# Plan: find the full range of pulse lengths that reverse the film

**Question.** A uniform permalloy-like film starts at rest along its easy axis, $\phi=0^\circ$, and a transverse field of 5 mT is switched on abruptly. For which pulse lengths around the first turning point does it end at $180^\circ$? The blue band gives only a guaranteed part of that range. I propose to calculate the rest, and expect it to be lopsided.

**What the band leaves out.** The path comes from the damped pendulum equation for the in-plane angle. After switch-off, only the anisotropy field $B_k=0.5$ mT and friction act. Inside the band, the energy is already below the anisotropy barrier. Outside it, the film has energy to spare, but must still pay friction on the way to the barrier.

That way differs between the two branches in panel (b). On the upper branch the film moves towards larger angles, and the next barrier is at $270^\circ$. On the lower branch it is heading back to the one at $90^\circ$.

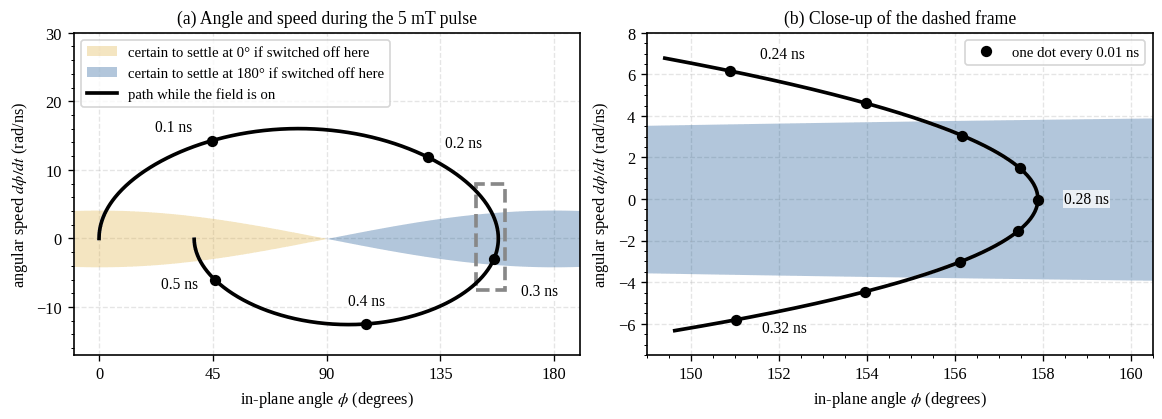

**Estimate.** Let $w=d\phi/dt$, let $v_0=4.14$ rad/ns be the half-height of the band at $180^\circ$, and let $c=1.86$ ns⁻¹ be the friction rate. A film that crosses a barrier must move at least as fast as the band edge all the way there. This sets a minimum friction loss, so reversal is certain if

$$
w^2< v_0^2\cos^2\phi+2c\,v_0\,(1\pm\sin\phi),
$$

with plus for the upper branch and minus for the lower.

The dots in panel (b) form pairs at nearly equal angles. At $154^\circ$ the safe speeds are 6.0 rad/ns on the upper branch and 4.7 on the lower. Compare them with the two dots there: both lie outside the band, and the inequality settles the fate of both.

At $151^\circ$ the limits are 6.0 and 4.6 rad/ns, and the pair separates:

- **0.24 ns:** the speed is about 6.2, barely over the limit. The limit counts friction only at band-edge speed, and this film starts much faster than that. I expect it to reverse.
- **0.32 ns:** the speed is about 5.8, far over the limit. In units of rad²/ns², it has $w^2-v_0^2\cos^2\phi\approx21$ to lose before $90^\circ$. A speed falling evenly to zero over that distance would lose only about 11. I expect it to cross back.

The early edge should therefore lie at or before 0.24 ns, and the late edge between the last two labelled or unlabelled dots of the lower branch. Their separation is the width sought. Set it against the time that the path spends inside the blue band to see how much friction adds.

**Calculation.**

1. Integrate the field-free pendulum equation backwards from rest at $90^\circ$ and at $270^\circ$, along the trajectories that just reach each barrier. Where these curves cut the black path, read off the two limiting pulse lengths.
2. Repeat without friction after switch-off. The limits must then fall exactly where the path enters and leaves the blue band. This checks the code and isolates the contribution of friction.
3. Run the full Gilbert equation for pulses from 0.22 to 0.34 ns in 1 ps steps, follow each for 15 ns after switch-off, and record the sign of the final $m_x$.
4. Repeat step 3 with a 0.1 ns linear rise, counting the pulse length from half height. Counted from the start of the rise, the turning point alone moves by nearly 50 ps, which would hide the effect.

**What the result decides.** If the early margin is the larger one, the most tolerant nominal pulse is slightly shorter than the time to the turning point. If the two margins come out equal, the friction argument has failed and the field-free motion needs checking before any device timing is based on it. Either result applies to uniform reversal; the outer rim of a real film, where edge fields rival $B_k$, needs a spatially resolved calculation.